# How the apparent activation energy of As–P incorporation responds

**Question.** GaAs$_{1-x}$P$_x$ grows at 850 °C from phosphine and arsine, both almost fully cracked. How does the temperature dependence of the P/As distribution ratio respond when one condition is changed and the others are kept?

**Premises.** Each hydride cracks irreversibly and to first order, with $k_i=A_i e^{-E_i/RT}$ and constant $A_i$. All molecules spend the same time $t$ in an isothermal hot zone. With $u_i=k_it$, the pyrolysed fraction is $f_i=1-e^{-u_i}$. The solid takes up the cracked species with a constant relative preference $C$, so

$$D\equiv\frac{x/(1-x)}{p_{\rm P}/p_{\rm As}}=C\,\frac{f_{\rm P}}{f_{\rm As}},$$

where $p_{\rm P}$ and $p_{\rm As}$ are the inlet partial pressures of the hydrides.

The model's assumed parameters are $E_{\rm P}=$ 200 kJ/mol and $E_{\rm As}=$ 150 kJ/mol, with $u_{\rm P}=$ 8 and $u_{\rm As}=$ 30 at the starting temperature. The uncracked share of phosphine is then 0.0335 %. All numerical results below belong to this model.

## Comment 1: where the weights come from

The logarithmic slope of a pyrolysed fraction is

$$\frac{d\ln f}{d\ln u}=\frac{u e^{-u}}{1-e^{-u}}=\frac{u}{e^u-1}\equiv g(u).$$

At fixed $t$, $d\ln u_i/d(1/T)=-E_i/R$. With the convention $E_{\rm app}=-R\,d\ln D/d(1/T)$, the chain rule gives

$$E_{\rm app}=E_{\rm P}\,g(u_{\rm P})-E_{\rm As}\,g(u_{\rm As}).$$

A positive value means that heating favours phosphorus. Since $1/g=1+u/2+u^2/6+\dots$, the weight $g$ falls steadily from 1 at $u\to0$ to 0 at $u\to\infty$. Complete cracking therefore removes the hydride barriers from $D$. At the starting point $E_{\rm app}=$ 0.537 kJ/mol.

## Comment 2: halve the residence time

*Reasoning.* Less phosphine cracks, so its weight grows. Factoring $e^u-1=(e^{u/2}-1)(e^{u/2}+1)$ gives

$$\frac{g(u/2)}{g(u)}=\frac{e^{u/2}+1}{2}.$$

The arsine term is less than a thousandth of the phosphine term before and after the change. $E_{\rm app}$ should therefore rise by a factor of 27.8.

*Calculation.* $E_{\rm app}$ becomes 14.9 kJ/mol, while $D$ falls by 1.80 %. The value of $D$ and its temperature slope thus respond on different scales.

## Comment 3: cut the residence time to one tenth

*Reasoning.* As $t\to0$, both weights tend to 1 and $E_{\rm app}\to E_{\rm P}-E_{\rm As}=$ 50 kJ/mol. This limit is no upper bound. From the series, $g<1/(1+u/2)$. From $g+u/2=(u/2)\coth(u/2)>1$, also $g>1-u/2$. With the new values $u_i/10$,

$$E_{\rm P}\left(1-\frac{u_{\rm P}}{20}\right)-\frac{E_{\rm As}}{1+u_{\rm As}/20}<E_{\rm app}<\frac{E_{\rm P}}{1+u_{\rm P}/20}.$$

The result must lie between 60 and 143 kJ/mol, above the short-time limit.

*Calculation.* $E_{\rm app}=$ 107 kJ/mol. Phosphine is still limited by its cracking, while the more completely cracked arsine subtracts little.

The residence time $t$, relative to its starting value $t_0$, is varied in the plot at a fixed 850 °C, with $E_{\rm P}=$ 200 kJ/mol, $E_{\rm As}=$ 150 kJ/mol, and $u_{\rm P}=$ 8 and $u_{\rm As}=$ 30 at $t=t_0$. As $t$ is shortened, $E_{\rm app}$ climbs to a maximum near one tenth of $t_0$ and then falls towards the short-time limit from above. The gap between the two curves is the arsine term, which is negligible at $t_0$ and widens as $t$ decreases.

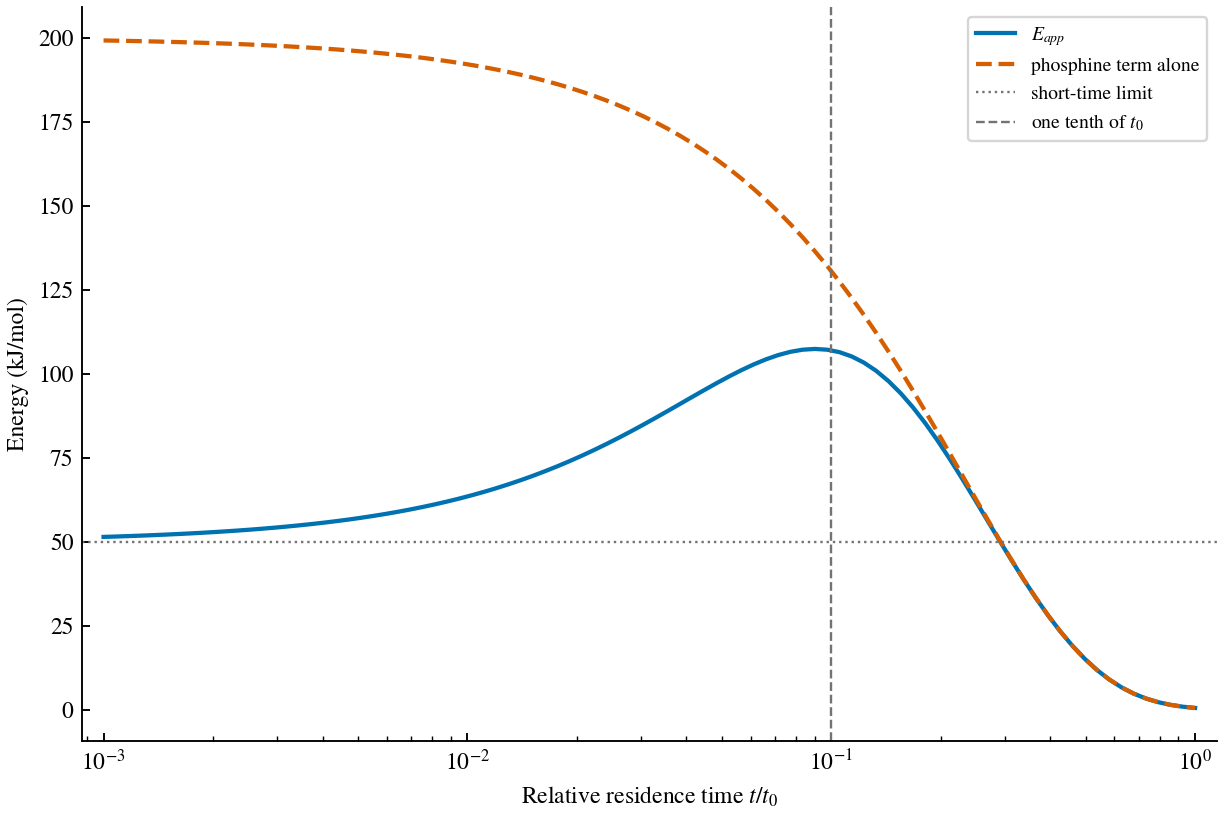

## Comment 4: cool to 650 °C at the original residence time

*Reasoning.* Because $E_{\rm P}>E_{\rm As}$, cooling lowers $u_{\rm P}$ by the larger factor. Hence $u_{\rm P}<u_{\rm As}$ holds throughout, $E_{\rm app}$ stays positive and $D$ falls. For the size, $g<1$ makes $f/u$ a decreasing function of $u$, while $e^u>1+u$ gives $f>u/(1+u)$. Together with $f_{\rm P}<u_{\rm P}$,

$$\frac{u_{\rm P}}{u_{\rm As}}<\frac{D}{C}<\frac{u_{\rm P}(1+u_{\rm As})}{u_{\rm As}}.$$

The Arrhenius law gives $u_{\rm P}=$ 0.0773 and $u_{\rm As}=$ 0.924, so $D/C$ lies between 0.0836 and 0.161.

*Calculation.* $D/C$ falls from 0.9997 to 0.123, and $E_{\rm app}$ rises to 101 kJ/mol. Extrapolation with the starting $E_{\rm app}$ would give $D/C=$ 0.987. The apparent energy is a local slope, and a finite temperature step requires its integral over $1/T$.

## Comment 5: hold the molar flow instead of the residence time

*Reasoning.* For an ideal gas at fixed pressure, hot-zone volume and total molar flow, $t\propto1/T$. Heating shortens the stay, which replaces each $E_i$ by $E_i-RT$:

$$E_{\rm flow}=E_{\rm app}-RT\,[g(u_{\rm P})-g(u_{\rm As})].$$

Since $g(u_{\rm P})>g(u_{\rm As})$, the apparent energy falls. With the phosphine term dominant, the relative drop is close to $RT/E_{\rm P}=$ 4.67 %.

*Calculation.* At the starting temperature and residence time, $E_{\rm flow}=$ 0.512 kJ/mol.

## Comment 6: double the inlet phosphine pressure

*Reasoning.* First-order fractions do not depend on inlet pressure. At fixed $t$, $T$ and arsine pressure, the changes in $D$ and $E_{\rm app}$ are zero.

*Calculation.* From $x/(1-x)=D\,p_{\rm P}/p_{\rm As}$, the solid ratio $x/(1-x)$ doubles. The composition shifts although the apparent activation energy does not.